Angular and linear dispersion of an arrayed waveguide grating

Student: An ordinary grating of order m and pitch d, lit at a fixed angle in a medium of wavelength-independent index n_s, has dθ/dλ = m/(n_s d) on its axis. An arrayed waveguide grating has an order and a pitch too. Why would I need another formula?

Lecturer: Because the path difference here sits inside waveguides whose index changes with wavelength. Let us state the premises and see what that does. λ is the vacuum wavelength. The array guides carry integers j from −J to J, and guide j has length

L_j = L₀ + jΔL, with ΔL > 0.

Each guide carries one mode with the same effective index n_c(λ) along its whole length. The guides do not couple to one another, and there are no reflections. The input point is equally far from all array entrances, so the light enters every guide with the same phase.

Student: And at the output?

Lecturer: The guides open into a slab that carries one mode of effective index n_s(λ). Over a distance r in the slab the phase grows by 2πn_s r/λ. Any further constant phase is the same for all guides.

Student: And what focuses the light in the slab? I see no lens.

Lecturer: The curved array mouth does the focusing. Let O be the centre of the output line and P the centre of the array mouth. Their distance f is called the focal length. The guide ends lie on a circle of radius f centred on O. The output points lie on a smaller circle, whose diameter is the segment PO. The pitch d is measured along the tangent at P, so guide j ends at the transverse position y_j = jd.

Student: How do you give the position of an output point?

Lecturer: By an angle θ or by an arc length x. θ is the angle at P between the axis PO and the line to an output point Q. x is the arc length from O to Q along the small circle. Both are positive towards the side of the shorter guides. The angle θ at P subtends the arc OQ, so the arc has the central angle 2θ. The radius is f/2, hence

x = (f/2)(2θ) = fθ.   (1)

Student: So no small-angle approximation in (1). But you still need the distance from each guide to Q, and I expect you to hide one there.

Lecturer: I will expand, and I will show what is dropped. Put the origin at O, with the first coordinate along the axis from P to O and the second towards the longer guides. The end of a guide at transverse position y is

A = (−√(f² − y²), y).

The chord PQ has length f cos θ, because PO is a diameter and the angle at Q is a right angle. Starting from P = (−f, 0), this gives

Q = (−f + f cos²θ, −f cos θ sin θ) = (−f sin²θ, −f sin θ cos θ).

The squared distance between A and Q is therefore

r² = f² + f² sin²θ + 2fy sin θ cos θ − 2f√(f² − y²) sin²θ.   (2)

The terms with sin²θ are of second order in θ. To first order r² = f² + 2fyθ, and the square root gives

r = f + yθ + O(θ²).   (3)

Student: Did you also assume that y is small compared with f?

Lecturer: No. The first-order term in (3) is yθ for every guide with |y| < f. At θ = 0 all distances equal f, and a small displacement changes them in proportion to y.

Student: Fine. Where is the focus?

Lecturer: Where the contributions of all guides agree in phase up to multiples of 2π. For given magnitudes, the sum of complex amplitudes cannot exceed the sum of the magnitudes, and it reaches that value when the phases agree. The phase of the light that reaches Q through guide j is

Φ_j = (2π/λ)[n_c(L₀ + jΔL) + n_s r_j].

With (3) and y_j = jd, neighbouring guides differ by

Φ_{j+1} − Φ_j = (2π/λ)[n_cΔL + n_s dθ],

to first order in θ. This difference does not depend on j, so one condition aligns the whole array. Setting it to 2πm, with a positive integer m, gives

n_c(λ)ΔL + n_s(λ)dθ = mλ.   (4)

Student: Two unknowns, ΔL and θ.

Lecturer: ΔL is fixed when the device is drawn. We require the centre wavelength λ₀ to focus at O, where θ = 0. Then (4) gives

ΔL = mλ₀/n_c(λ₀).   (5)

Now the wavelength moves while ΔL, d and m stay fixed. Differentiate (4) with respect to λ, with a prime for d/dλ:

n_c′ΔL + n_s′dθ + n_s dθ′ = m.   (6)

In the last term on the left, d is the pitch and θ′ is the angular dispersion.

Student: Here I object. There is an n_s′ in (6). The slab is dispersive, and you are about to throw that away.

Lecturer: I don't have to throw it away. It is multiplied by θ, and we evaluate (6) at λ₀, where θ = 0. On the axis the slab paths to all guides are equal, so a change of n_s shifts all phases together and cannot steer the focus. What remains is

θ′ = (m − n_c′ΔL)/(n_s d).

Insert (5):

θ′ = (m/(n_s d))(1 − λ₀n_c′/n_c) = (m/(n_s d)) (n_c − λ₀n_c′)/n_c.   (7)

Student: And you will now call the bracket in the numerator a group index. Is that a definition or a fact?

Lecturer: It follows from the definition. The propagation constant is β = n_cω/c, with c the vacuum speed of light, and the group index is n_g = c dβ/dω. The product rule gives n_g = n_c + ω dn_c/dω. Since λ = 2πc/ω, we have ω d/dω = −λ d/dλ, and so

n_g = n_c − λn_c′.   (8)

With (8), equation (7) becomes the angular dispersion on the axis:

dθ/dλ = m n_g/(n_s d n_c).   (9)

Equation (1) then gives the linear dispersion along the output circle:

dx/dλ = f m n_g/(n_s d n_c).   (10)

All indices are taken at λ₀.

Student: So my ordinary grating formula is the case n_g = n_c.

Lecturer: Yes. Then n_c′ = 0 at λ₀, by (8), and (9) reduces to your m/(n_s d).

Student: The n_c in the denominator still bothers me. It suggests that a low phase index disperses more strongly.

Lecturer: At fixed m and n_g it does, because (5) then demands a longer ΔL. Use (5) to replace m/n_c by ΔL/λ₀:

dθ/dλ = n_gΔL/(n_s dλ₀).   (11)

Once the lengths are drawn, the phase index has dropped out. You can reach (11) directly as well. Divide (4) by λ and use

d(n_c/λ)/dλ = (λn_c′ − n_c)/λ² = −n_g/λ².   (12)

At θ = 0 the derivative of the divided condition is −n_gΔL/λ₀² + n_s dθ′/λ₀ = 0, which is (11).

Student: That also lets me check the sign. A longer wavelength reduces the phase step from one guide to the next, if n_g is positive.

Lecturer: And the slab has to restore it. The light from the longer guides must travel farther in the slab, so the focus moves towards the shorter guides. That is our positive x, in agreement with (10).

Student: Then I would take a huge m and get as much dispersion as I like.

Lecturer: There is a price. Let n_c be linear in λ around λ₀, and ask which shorter wavelength λ₀ − D also reaches O, in order m + 1. Equation (4) with θ = 0 reads

(n_c − n_c′D)ΔL = (m + 1)(λ₀ − D).

Since n_cΔL = mλ₀, this becomes D(m + 1 − n_c′ΔL) = λ₀. The derivation of (9) showed that m − n_c′ΔL = m n_g/n_c. Hence

D = λ₀/(m n_g/n_c + 1).   (13)

Raising m at fixed indices brings this second wavelength closer to λ₀.

Student: Now give me numbers: a silicon array with channels 20 nm apart around 1310 nm.

Lecturer: Take a model array with order m = 8, pitch d = 1.5 µm and focal length f = 60 µm. For the guides I assume n_c = 2.5 and n_g = 4.2 at the centre wavelength, and for the slab n_s = 3.0. These are effective indices of modes, assumed for the model, so the results belong to the model. Equation (5) gives

ΔL = 4.19 µm.

The angular dispersion (9) is

dθ/dλ = 2.99 rad/µm,

and the linear dispersion (10) is

dx/dλ = 0.179 µm per nm.

One channel step of 20 nm moves the focus by 3.58 µm. The output guides therefore need this spacing along the circle.

Student: And with my ordinary grating formula?

Lecturer: You would have drawn them 2.13 µm apart. The ratio of the two spacings is n_g/n_c = 1.68.

Student: One more objection. Equation (10) is a slope at a point, and 20 nm is not infinitesimal. Away from the axis your slab dispersion comes back.

Lecturer: Then let us put it back. Assume a slab group index of 3.8, and let both n_c and n_s vary linearly with λ, with the slopes that (8) requires at λ₀. Solve the phase condition for the guides j = 1 and j = −1, whose phases must differ by 4πm, with the full distance (2) in place of (3). The focus then lies at

x = 3.60 µm for 1330 nm,
x = −3.57 µm for 1290 nm.

Both displacements agree with the linear value to within 1 percent.

The line of the ordinary grating formula is clearly flatter than the other two curves, which nearly coincide across the band of three channels. Plotted is the focus position x against the offset λ − λ₀ from λ₀ = 1310 nm, with the full phase condition again taken for j = ±1. Held fixed are m = 8, d = 1.5 µm, f = 60 µm and the centre values n_c = 2.5, n_g = 4.2 and n_s = 3.0, with a slab group index of 3.8 in the full condition.

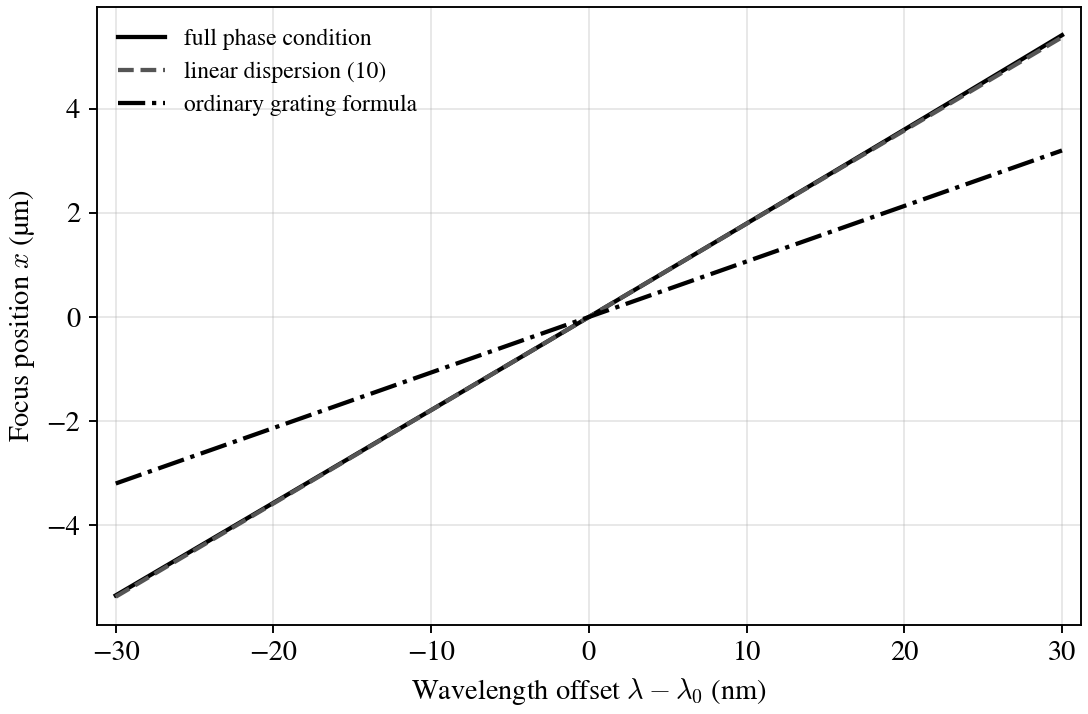

Student: And the unwanted order?

Lecturer: Equation (13) gives D = 90.7 nm, so the next order reaches the centre output at 1219 nm. Three adjacent channels, each 20 nm wide and centred as a group on 1310 nm, begin at 1280 nm. The second wavelength lies below that band.

Student: So the design value is a spacing of 3.58 µm for the model array, and the factor I had left out is n_g/n_c.

Lecturer: Yes. The order and the pitch set the grating part, f turns angle into position, and n_g/n_c accounts for the change of the array's phase index with wavelength.